Area-loading law for additive depletion over a patterned die

Student: A die with pores has more surface than a flat one, so it consumes more stabiliser. How does that extra area enter the concentration at the die?

Lecturer: It multiplies the consumption rate constant. The result we will derive is

Cs = Cb / (1 + m k δ / D).

Here Cb is the stabiliser concentration in the bulk of the bath, Cs its concentration at the die, D its diffusion coefficient and δ the thickness of the outer diffusion layer. The constant k is the first-order consumption constant per unit of true wetted area, in m/s. The factor m is true wetted area divided by projected area, so a flat die has m = 1.

Student: Before any algebra, what are you assuming?

Lecturer: Five premises.

(a) Geometry. The die has a flat top surface with identical open pores that end in the solid. The plane through the pore mouths coincides with the top surface. The pattern is uniform across the die, and the geometry is held fixed while we look at it.

(b) Outer layer. Let y be the height above the mouth plane. Between y = 0 and y = δ the liquid is stagnant, and the stabiliser moves by Fick diffusion with constant D. It does not react in the liquid, and drift in an electric field is left out. Its concentration C depends on y alone, with C = Cb at y = δ and C = Cs at y = 0.

(c) Consumption. Every wetted part of the solid removes stabiliser at the rate k C per unit true area, with C taken in the liquid touching it. The constant k is positive and the same on top surface, pore walls and pore floors.

(d) Steady state. Cb, δ and all concentrations are constant in time.

(e) Internal mixing. The liquid inside the pores has the concentration Cs throughout.

Student: Premise (e) looks like the one that does the work. I will want to see it tested.

Lecturer: We will replace it by a diffusion calculation after the main derivation. First, the outer layer. In steady state without reaction, the diffusion equation is

D d²C/dy² = 0.

Two integrations give a straight line, and the two boundary values fix it:

C(y) = Cs + (Cb − Cs) y/δ.

Let J be the molar flux towards the die per unit projected area. Fick's law gives −D dC/dy for the flux in the direction of increasing y, which points away from the die. Reversing the direction reverses the sign, so

J = D dC/dy = D (Cb − Cs)/δ.   (1)

Student: That is supply. Where does m come in?

Lecturer: In the balance below the mouth plane. Take a piece of die with projected area A, and draw a closed volume bounded above by the mouth plane and below by the wetted solid. The amount J A enters per unit time. The wetted area is m A, and by premises (c) and (e) each unit of it removes k Cs. In steady state the content of the volume does not change, so

J A = k Cs m A, that is, J = m k Cs.   (2)

Student: The liquid in the pores has a volume. Why does that volume not appear?

Lecturer: It would multiply the time derivative of the concentration, and premise (d) makes that derivative zero. Now equate (1) and (2):

D (Cb − Cs)/δ = m k Cs.

Multiply by δ/D:

Cb − Cs = (m k δ/D) Cs.

Collect the terms in Cs:

Cb = Cs (1 + m k δ/D).

The bracket is greater than 1, so we may divide by it:

Cs = Cb / (1 + m k δ/D).   (3)

The balance is linear in Cs with a nonzero coefficient, so this is its one solution, and it lies between 0 and Cb.

Student: I object to the factor m. Suppose I look at a small patch of pore wall. It consumes k C, and it has bath above it. Why can I not give each patch its own diffusion layer of thickness δ and get Cb/(1 + k δ/D), whatever the value of m?

Lecturer: Count the supply your picture needs. If each unit of true area received D (Cb − Cs)/δ, then each unit of projected area would have to receive m D (Cb − Cs)/δ. All of that stabiliser has to cross the outer layer, whose cross-section is the projected area. By (1), that layer carries D (Cb − Cs)/δ per unit projected area. For m > 1 and Cs < Cb the two amounts disagree, so your picture violates conservation of stabiliser.

Student: So the pores enlarge the demand without enlarging the cross-section for supply.

Lecturer: Yes, and resistances show the same thing. From (1), Cb − Cs = J δ/D. From (2), Cs = J/(m k). Adding the two gives

Cb/J = δ/D + 1/(m k).   (4)

The first term is the transport resistance and the second is the consumption resistance, both per unit projected area. The factor m reduces the second term and leaves the first alone.

Student: Then suppose I fit a rate constant to a porous specimen, dividing the measured uptake by its projected area. May I put that constant into (3)?

Lecturer: Call it K, defined by J = K Cs. Comparison with (2) gives K = m k. The denominator of (3) is then 1 + K δ/D, with no further m. If you wrote m K instead, the denominator would contain m² k, and the area would be counted twice.

Student: What happens to the total consumption when m grows? Does ten times the area consume ten times the stabiliser?

Lecturer: Write B = k δ/D, which is a pure number. Inserting (3) into (2) gives

J = m k Cb / (1 + m B).   (5)

Differentiate with respect to m, holding k, B and Cb fixed:

dJ/dm = k Cb [(1 + m B) − m B] / (1 + m B)² = k Cb / (1 + m B)².

This is positive, so the total consumption rises with m. The consumption per unit true area is J/m = k Cb/(1 + m B), and this falls with m. Multiplying the area by ten therefore multiplies the total consumption by less than ten.

Student: And if m keeps growing?

Lecturer: Divide numerator and denominator of (5) by m. As m tends to infinity, J tends to k Cb/B = D Cb/δ. This limit contains neither k nor m, because the supply through the outer layer sets it. In the opposite limit, m B → 0, (3) gives Cs → Cb. Halfway, Cs = Cb/2 when m B = 1, which means m = D/(k δ).

Student: Now back to premise (e). Stabiliser has to diffuse down a pore while the walls remove it. The floor must see less than the mouth does.

Lecturer: It does, so let us find out how much less. Take cylindrical pores of radius a and depth h, with vertical walls and flat floors. Let φ be the fraction of the projected area taken up by the mouths. First we need m for this geometry. Per unit projected area, the top surface contributes 1 − φ and the floors contribute φ. One pore has the wall area 2πa h and the mouth area πa², a ratio of 2h/a, so the walls contribute 2φh/a. The sum is

m = 1 + 2φh/a.   (6)

Now let z be the depth below the mouth plane. We drop premise (e) and assume instead that the concentration c(z) is uniform over each cross-section of a pore, with the same D as in the outer layer and c(0) = Cs at the mouth. The downward flux is N(z) = −D dc/dz.

Student: What fixes N?

Lecturer: In steady state, whatever passes depth z is consumed below it. Let u denote a depth between z and h. Dividing the consumption by the cross-section πa² gives

N(z) = k c(h) + (2k/a) ∫ c(u) du, with u from z to h.   (7)

The right side is not negative, so c does not increase with depth, and c ≤ Cs everywhere in the pore. Replacing c by Cs in (7) gives an upper bound:

N(z) ≤ k Cs [1 + 2(h − z)/a].

Divide by D and integrate from z = 0 to z = h. The left side becomes the concentration drop from mouth to floor:

Cs − c(h) ≤ (k Cs/D)(h + h²/a) = ε Cs, with ε = k h (h + a)/(D a).   (8)

Student: So a small ε is what "shallow and well mixed" means here?

Lecturer: Within this pore model, it is a sufficient condition. When ε < 1, every wetted surface sees a concentration between (1 − ε) Cs and Cs. Write the total consumption per unit projected area as m′ k Cs, which defines an effective area factor m′. Then

(1 − ε) m ≤ m′ ≤ m.   (9)

The outer layer has not changed, so the steps from (1) to (3) go through with m′ in place of m:

Cs = Cb / (1 + m′ B).   (10)

As ε tends to zero, m′ tends to m and (10) becomes (3).

Student: A bound is fine, but can you calculate m′ itself?

Lecturer: Yes. Differentiate (7) with respect to z. The floor term is constant, and the integral loses its lower end, so dN/dz = −(2k/a) c. With N = −D dc/dz this becomes

d²c/dz² = q² c, with q² = 2k/(D a).

At the floor, (7) reads −D dc/dz = k c(h). Since k/D = q² a/2, this is −dc/dz = (q² a/2) c at z = h. The solution is

c(z) = Cs { cosh[q(h − z)] + (q a/2) sinh[q(h − z)] } / { cosh(q h) + (q a/2) sinh(q h) }.

Student: Let me check it. At z = 0 the two braces are equal, so c = Cs. Two differentiations return q² c. At z = h, the numerator is 1 and minus its derivative is q · (q a/2) = q² a/2, as the floor condition requires.

Lecturer: All three conditions hold. Define P as the flux into the mouth divided by k Cs:

P = −D c′(0)/(k Cs), where c′(0) is dc/dz at the mouth.

Differentiating c(z), using D/k = 2/(q² a), and dividing numerator and denominator by cosh(q h) gives

P = [1 + (2/(q a)) tanh(q h)] / [1 + (q a/2) tanh(q h)].   (11)

The top surface consumes (1 − φ) k Cs per unit projected area, and the pores consume φ P k Cs. Therefore

m′ = 1 − φ + φ P.   (12)

Student: Does this return the simple law when consumption is slow?

Lecturer: Let k tend to zero at fixed D, a and h, so that q tends to zero. Then tanh(q h)/(q h) tends to 1. The numerator of (11) tends to 1 + 2h/a and the denominator to 1. Equation (12) then gives m′ → 1 + 2φh/a, which is m by (6).

Student: Then put numbers in. Take a stabiliser in an electroless nickel bath above a die with a porous surface, with m = 10.

Lecturer: We treat it as a model system. The bulk concentration is given as Cb = 0.01 mol/m³. The other parameters are assumed: D = 6 × 10⁻¹⁰ m²/s, k = 2 × 10⁻⁶ m/s, δ = 50 µm, pore radius a = 100 nm and mouth fraction φ = 0.5. The results belong to this model.

First, B = k δ/D = 0.167, so m B = 1.67. Equation (3) gives

Cs = 0.00375 mol/m³, or 37.5 percent of Cb.

Student: And a flat die in the same bath?

Lecturer: With m = 1, the same formula gives 85.7 percent of Cb. From (5), the porous die consumes J = 7.50 × 10⁻⁸ mol/(m² s) per unit projected area. That is 4.38 times the consumption of the flat die, although its wetted area is 10 times as large.

Student: You still owe me the pore check for these numbers.

Lecturer: Solving (6) for the depth gives h = (m − 1) a/(2φ) = 0.900 µm. The bound (8) then has ε = 0.0300, so by (9) the effective area factor m′ lies between 9.70 and 10. Equations (11) and (12) give m′ = 9.81, inside that interval. With this value, (10) gives

Cs = 0.00379 mol/m³, or 37.9 percent of Cb.

Student: So the gradients inside the pores raise Cs, because the deeper walls consume less.

Lecturer: Yes, by 1.2 percent of the well-mixed value. For this model die, the area-loading law therefore gives a stabiliser concentration of 0.00375 mol/m³ at the mouth plane, and diffusion inside the pores changes it by that percentage.

How far can the well-mixed law be trusted when deeper pores raise m? The plot shows Cs/Cb from (3) and from (10) with (12) as the pore depth h grows, with D = 6 × 10⁻¹⁰ m²/s, k = 2 × 10⁻⁶ m/s, δ = 50 µm, a = 100 nm and φ = 0.5 held fixed. The curves nearly coincide up to the model die at m = 10, but for much deeper pores (3) keeps falling while (10) levels off.

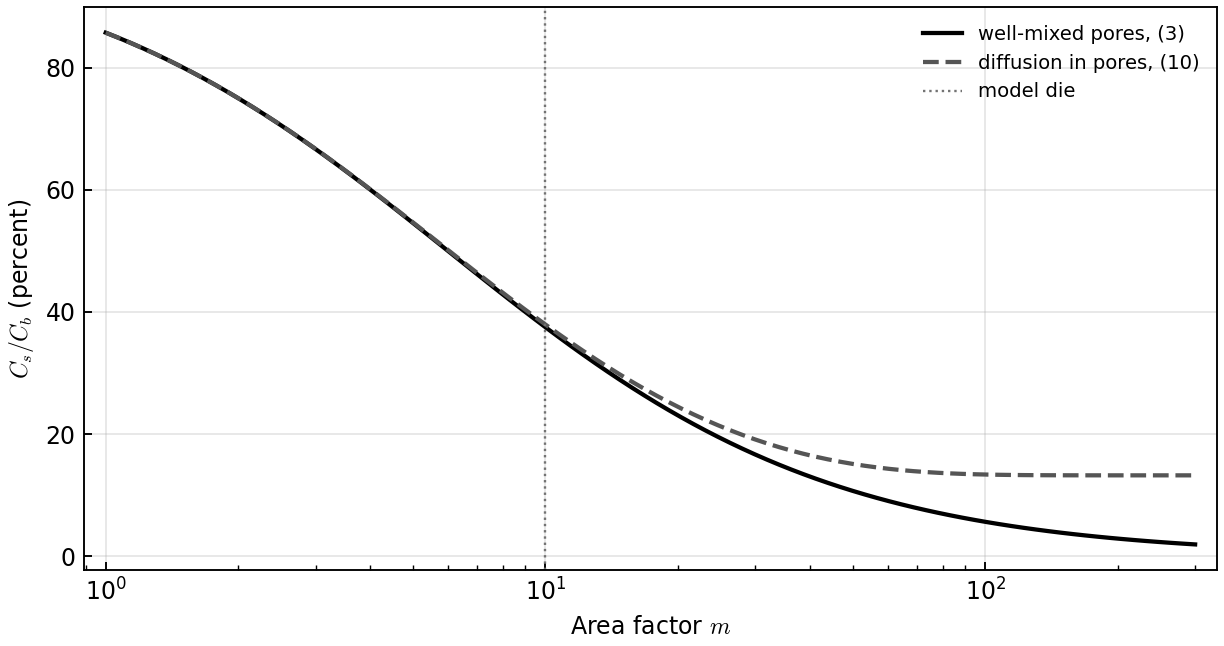

